# A boron atom's forty seconds in hot silicon

A boron atom has been implanted in silicon, and the crystal is held at 1173 K. Implantation damage releases silicon self-interstitials, which speed up boron diffusion until they disappear. How far does the atom get from its starting point along the depth axis?

One atom wanders at random, so the model gives the root-mean-square displacement $\sigma$ of many such atoms. Panel (b) shows $\sigma$ for three assumed histories of the diffusivity $D(t)$, which are drawn in panel (a). The colours don't match between the panels. All three histories are adjusted to give 20 nm at 10 s, an assumed value that plays the part of a measurement. The decay times $\tau$ are round choices too.

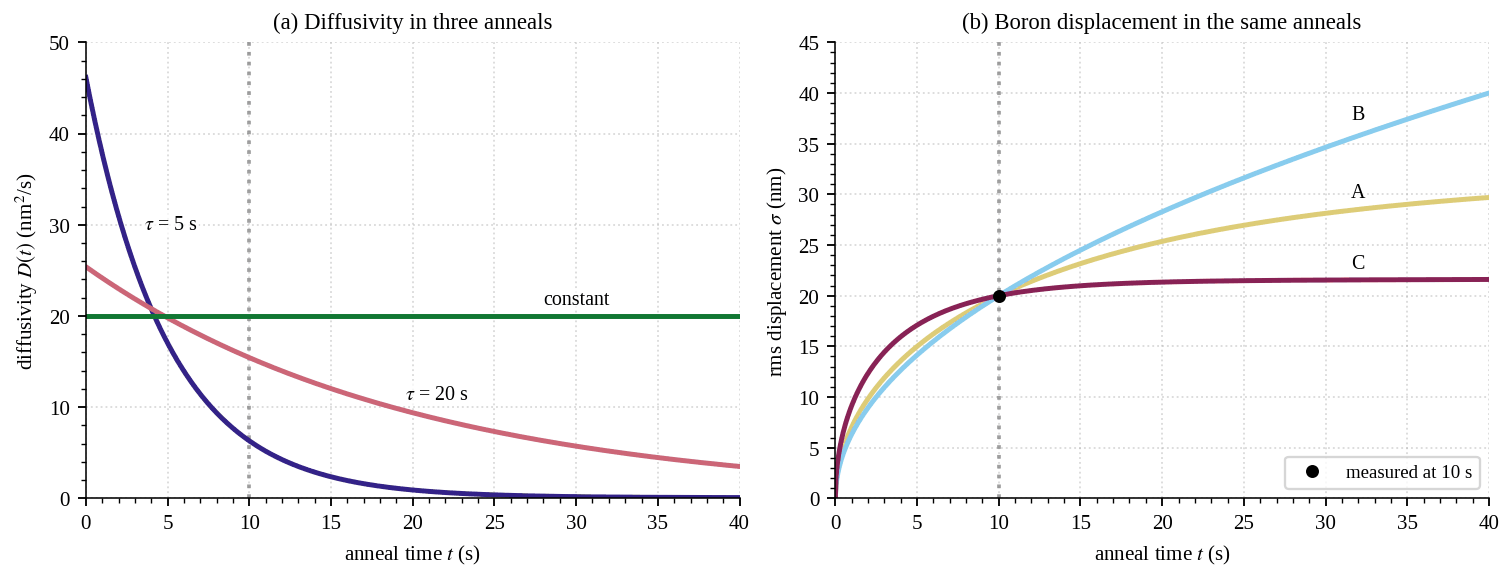

## The reading

Our atom is in anneal A, the yellow curve. The small ticks are 1 nm apart, so $\sigma$ can be read to about half a nanometre.

The last two columns are arithmetic. Successive random displacements are independent, so their variances add, and $\sigma^2$ grows by $2D$ each second. The growth of $\sigma^2$ over an interval, divided by twice its length, is therefore the mean diffusivity in that interval.

| $t$ (s) | $\sigma$ (nm) | $\sigma^2$ (nm²) | mean $D$ since the row above (nm²/s) |
|---|---|---|---|
| 0 | 0 | 0 | – |
| 5 | 15 | 225 | 22.5 |
| 10 | 20 | 400 | 17.5 |
| 20 | 25.5 | 650 | 12.5 |
| 40 | 29.5 | 870 | 5.5 |

With the 10 s point fixed at 20 nm, errors of half a nanometre in the other readings change the last column by at most about 1.5 nm²/s.

## What the table shows

**Which history the atom lived through.** Place the four diffusivities in panel (a) at the middles of their intervals: 2.5, 7.5, 15 and 30 s. Only one of the three curves passes close to all four. The displacement curve has given back the diffusivity that produced it.

**How little the early bend means.** In the first 5 s, $\sigma$ rises by 15 nm; in the next 5 s, by only 5 nm. That is a threefold drop, yet the mean diffusivity falls by less than a quarter. Most of this bend comes from the square root that turns $\sigma^2$ into $\sigma$. Curve B shows the effect alone: it bends throughout, although its diffusivity never changes. Read B at 10 s and at 40 s, and you find the factor in distance that a fourfold time buys at constant $D$.

**What is still to come.** Stop the atom at the dotted line. At 10 s its rms displacement is the same in all three anneals, but its prospects differ. For an exponentially decaying diffusivity, the area remaining under the curve is its present height times $\tau$. The growth still due in $\sigma^2$ is thus

$$\Delta(\sigma^2)\approx 2\,D(10\ \text{s})\,\tau .$$

Try this first on anneal C, whose diffusivity is the dark blue curve. Its height at the dotted line is about 6.3 nm²/s, and $\tau=5$ s, so 63 nm² remain:

$$\sigma\approx\sqrt{400+63}\ \text{nm}\approx21.5\ \text{nm}.$$

Compare that with the level on which C settles in panel (b).

Now do the same for our atom. Take the curve you identified, read its height at the dotted line, and use the $\tau$ printed beside it. The remaining growth comes to about 620 nm², more than the atom has collected so far, and

$$\sigma\approx\sqrt{400+620}\ \text{nm}\approx32\ \text{nm}.$$

So yellow curve A is still a little over 2 nm short of this level at the right edge of the panel. Even there the motion wouldn't stop completely: ordinary equilibrium diffusion, roughly 0.07 nm²/s here, carries on after the interstitial excess has gone. It adds only about 0.15 nm² to $\sigma^2$ each second.

The displacement at 10 s records how much diffusion has taken place. The distance still ahead depends on two other numbers, the diffusivity at that moment and the time it takes to decay.